# Ion shadowing in a trench: transverse temperature against sheath voltage

## Result and conventions

Singly charged ions of mass $M$ cross a collisionless sheath and enter a long trench of width $w$ and depth $D$, with aspect ratio $A=D/w$. The $z$ axis points into the wafer, with $z=0$ at the trench opening. The $x$ axis runs across the trench, with $x=0$ at its centre, and $y$ runs along it. The potential drop $V$ is counted from the sheath entry plane to the wafer surface. At the entry plane the transverse velocities are Maxwellian with temperature $T_i$.

The projected angle $\theta$ is measured from the normal in the $xz$ plane, so its slope is $s=\tan\theta=v_x/v_z$. All averages are weighted by the flux through a horizontal plane. For $eV\gg kT_i$ the root-mean-square projected angle is

$$\sigma=\sqrt{\frac12\,\frac{kT_i}{eV}},$$

and the direct flux at the floor centre, divided by the flux on an open flat surface, is

$$F=\operatorname{erf}\!\left(\frac{1}{2\sqrt{2}\,\sigma A}\right).$$

Direct flux means ions that reach the floor without touching a wall. Two abbreviations are used below:

$$\eta=\frac{eV}{kT_i}=\frac{1}{2\sigma^2},\qquad a=\frac12\,\frac{w}{D}=\frac12\,\frac{1}{A}.$$

The step from slope to angle uses the inequality $s^2-\tfrac{2}{3}s^4\le(\arctan s)^2\le s^2$, which gives

$$\langle s^2\rangle-\tfrac23\langle s^4\rangle\le\langle\theta^2\rangle\le\langle s^2\rangle. \tag{1}$$

## Route 1: follow the distribution function in velocity space

**Step 1: cross the sheath.** Let the ions entering the sheath have the distribution $f_0=C\exp[-M(v_x^2+v_y^2+v_z^2)/(2kT_i)]$ for $v_z>0$. The field points along $z$, so $v_x$ and $v_y$ are conserved, while $\tfrac12Mv_z^2$ grows by $eV$. By Liouville's theorem $f$ is constant along each trajectory. At the wafer surface, therefore,

$$f=C\,e^{\eta}\exp\!\left[-\frac{M(v_x^2+v_y^2+v_z^2)}{2kT_i}\right],\qquad v_z>0,\quad\tfrac12Mv_z^2\ge eV.$$

**Step 2: find the angular spread.** Write the normal energy at the wafer as $\tfrac12Mv_z^2=kT_i(\eta+\varepsilon)$. Since $v_z\,dv_z\propto d\varepsilon$, the flux-weighted distribution of $\varepsilon$ is $e^{-\varepsilon}$ on $\varepsilon\ge0$. At fixed $\varepsilon$ the slope is Gaussian with variance $1/[2(\eta+\varepsilon)]$. Hence

$$\langle s^2\rangle=\frac12\int_0^\infty\frac{e^{-\varepsilon}}{\eta+\varepsilon}\,d\varepsilon,\qquad
\langle s^4\rangle=\frac34\int_0^\infty\frac{e^{-\varepsilon}}{(\eta+\varepsilon)^2}\,d\varepsilon .$$

From $(1-\varepsilon/\eta)/\eta\le1/(\eta+\varepsilon)\le1/\eta$ it follows that $\sigma^2(1-2\sigma^2)\le\langle s^2\rangle\le\sigma^2$ and $\langle s^4\rangle\le3\sigma^4$. Equation (1) then gives

$$\sigma^2(1-4\sigma^2)\le\langle\theta^2\rangle\le\sigma^2 .$$

For $\eta\gg1$ the root-mean-square angle is thus $\sigma$.

**Step 3: select the visible velocities.** Inside the trench the ions fly straight. Trace a velocity backwards from the floor centre: the ray meets the plane $z=0$ at $x=-Dv_x/v_z$. It comes from the plasma if $|v_x|<a\,v_z$; otherwise it comes from a wall and carries no direct flux. The velocity $v_y$ is unrestricted because the trench is long. At fixed $\varepsilon$, the visible fraction of the Gaussian in $v_x$ is $\operatorname{erf}(a\sqrt{\eta+\varepsilon})$. Weighting by the flux gives

$$F_1=\int_0^\infty e^{-\varepsilon}\operatorname{erf}\!\left(a\sqrt{\eta+\varepsilon}\right)d\varepsilon .$$

**Step 4: extract the high-voltage result.** Integration by parts gives

$$F_1=\operatorname{erf}(a\sqrt\eta)+R,\qquad
R=\frac{a}{\sqrt\pi}\int_0^\infty\frac{e^{-\varepsilon-a^2(\eta+\varepsilon)}}{\sqrt{\eta+\varepsilon}}\,d\varepsilon .$$

The remainder is positive. Replacing $\sqrt{\eta+\varepsilon}$ by $\sqrt\eta$ in the denominator and dropping $a^2\varepsilon$ from the exponent both enlarge it, so

$$0<R<\frac{a\,e^{-a^2\eta}}{\sqrt{\pi\eta}} .$$

The integrand of the error function is smallest at its upper limit, which gives $\operatorname{erf}(a\sqrt\eta)\ge 2a\sqrt{\eta/\pi}\;e^{-a^2\eta}$. Dividing the two bounds yields

$$0<\frac{F_1}{\operatorname{erf}(a\sqrt\eta)}-1<\frac{1}{2\eta}=\sigma^2 .$$

This bound does not contain $A$. The condition $eV\gg kT_i$ therefore suffices at any aspect ratio, and with $a\sqrt\eta=1/(2\sqrt{2}\,\sigma A)$ the stated flux follows.

## Route 2: transport the slit image in Fourier space

**Step 1: characterise the beam.** Now let all ions enter the sheath with zero normal energy. They reach the wafer with the single normal speed $u$ given by $\tfrac12Mu^2=eV$, and their slope is $s=v_x/u$. Define $\varphi(q)=\langle e^{-iqv_x}\rangle$. The Maxwellian $p(v_x)$ obeys $v_xp=-(kT_i/M)\,dp/dv_x$. Integration by parts therefore gives

$$\varphi'(q)=-i\langle v_xe^{-iqv_x}\rangle=-\frac{kT_i}{M}\,q\,\varphi(q),\qquad \varphi(0)=1,$$

so $\varphi(q)=\exp[-\tfrac12q^2kT_i/M]$. Setting $q=\kappa/u$ gives the characteristic function of the slope:

$$\langle e^{-i\kappa s}\rangle=\exp\!\left(-\frac{\kappa^2}{4}\,\frac{kT_i}{eV}\right)=e^{-\sigma^2\kappa^2/2}.$$

Its expansion in $\kappa$ gives $\langle s^2\rangle=\sigma^2$ and $\langle s^4\rangle=3\sigma^4$. By equation (1), $\sigma^2(1-2\sigma^2)\le\langle\theta^2\rangle\le\sigma^2$, so $\sigma$ is again the angular spread for $eV\gg kT_i$.

**Step 2: replace the trench by a slit.** A straight line from any point of the opening to the floor centre stays between the walls. The direct flux there is unchanged if the walls are removed and an opaque mask with a slit of width $w$ is put at $z=0$. Let $g(x,s,z)$ be the flux per unit slope below the mask, $P(s)$ the normalised slope distribution and $j_0$ the open-surface flux. Free flight obeys

$$\frac{\partial g}{\partial z}+s\frac{\partial g}{\partial x}=0,\qquad
g(x,s,0)=\begin{cases}j_0P(s),&|x|<w/2\\0,&|x|>w/2.\end{cases}$$

**Step 3: solve.** With the convention $\hat g(k)=\int g\,e^{-ikx}dx$, the equation becomes $\partial\hat g/\partial z=-iks\,\hat g$. Its solution at $z=D$, integrated over $s$, is

$$\hat\jmath(k,D)=j_0\,\frac{2\sin(kw/2)}{k}\,\langle e^{-ikDs}\rangle
=j_0\,\frac{2\sin(kw/2)}{k}\,e^{-\sigma^2k^2D^2/2}.$$

The inverse transform at $x=0$, with $\kappa=kD$, is

$$F(a)=\frac{2}{\pi}\int_0^\infty\frac{\sin(a\kappa)}{\kappa}\,e^{-\sigma^2\kappa^2/2}\,d\kappa .$$

**Step 4: evaluate the integral.** Differentiation with respect to $a$ removes the denominator:

$$\frac{dF}{da}=\frac2\pi\int_0^\infty\cos(a\kappa)\,e^{-\sigma^2\kappa^2/2}\,d\kappa
=\sqrt{\frac2\pi}\,\frac1\sigma\,e^{-a^2/(2\sigma^2)} .$$

Since $F(0)=0$, integration gives $F=\operatorname{erf}[a/(\sqrt2\,\sigma)]$. Inserting the definition of $a$ gives the stated result.

## Numbers for a low-energy atomic layer etching step

Take a sheath drop of 20 V, an aspect ratio of 5 and an assumed ion thermal energy $kT_i$ of 0.1 eV. The values below belong to this model system.

| Quantity | Value |
|---|---|
| $\sigma$ | 0.0500 rad, or 2.86° |
| Half-opening slope $a$ | 0.100 |
| $F$ from the error function | 0.9545 |
| $F_1$ from the full integral of Route 1 | 0.9550 |

The relative difference between the two fluxes is 5.6 × 10⁻⁴, below the bound $\sigma^2$ of 0.0025.

Written as $F=\operatorname{erf}\bigl[\tfrac12\sqrt{eV/(kT_iA^2)}\bigr]$, the result shows how voltage and geometry trade against each other. Doubling the aspect ratio at the same voltage lowers $F$ to 0.683. Raising the drop fourfold, to 80 V, restores the original value, because $V/A^2$ is then unchanged.

The sheath drop $V$ is varied on a logarithmic axis in the plot of $F$ from the error function, for aspect ratios of 5, 10 and 20 at a fixed $kT_i$ of 0.1 eV. The curves have the same shape, and each doubling of $A$ shifts them to a fourfold higher voltage. The horizontal line marks the value of $F$ in the table, which the curve for the doubled aspect ratio reaches at 80 V.

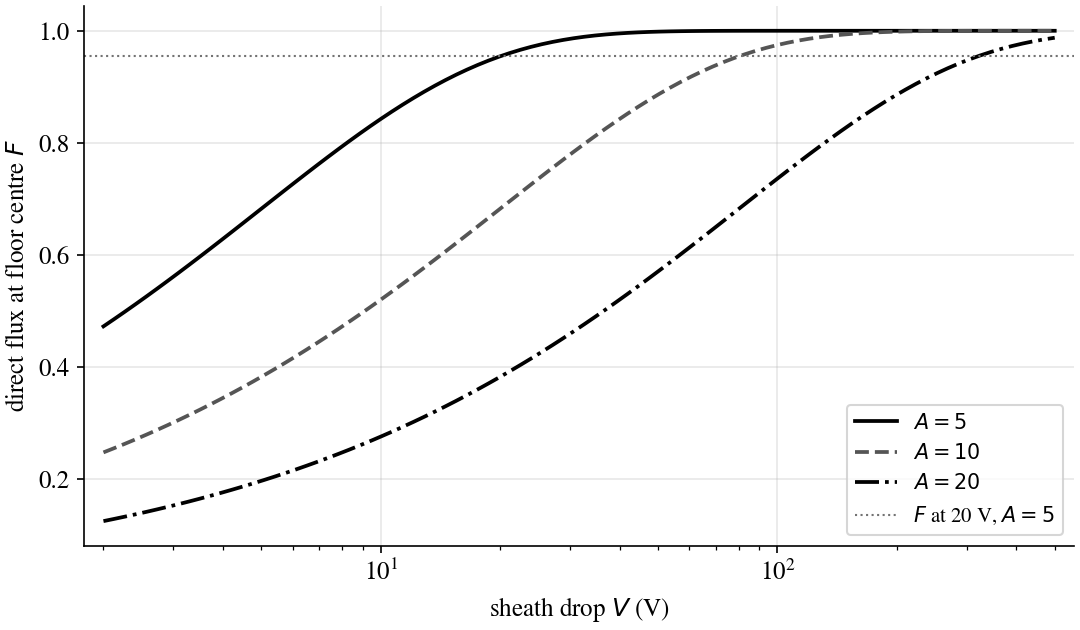

## What each route assumes

**Both routes** assume:

- a planar sheath whose field is normal to the wafer and constant in time;
- no collisions between the entry plane and the trench floor;
- a Maxwellian transverse velocity distribution, uniform across the opening;
- a field-free, long trench with straight vertical walls;
- a count restricted to ions that have not touched a wall.

**Route 1** also assumes that the normal velocities at entry follow the forward half of a Maxwellian at the same temperature $T_i$. It keeps the resulting energy spread and uses $eV\gg kT_i$ at the end, to drop $R$ and to identify the angular spread with $\sigma$.

**Route 2** instead assumes zero normal energy at entry. The error function then follows without a further approximation, and $eV\gg kT_i$ is used to identify the root-mean-square slope with the root-mean-square angle. If all ions enter with the same normal energy $E_0$, then $\tfrac12Mu^2=eV+E_0$, and the derivation holds with $eV$ replaced by $eV+E_0$.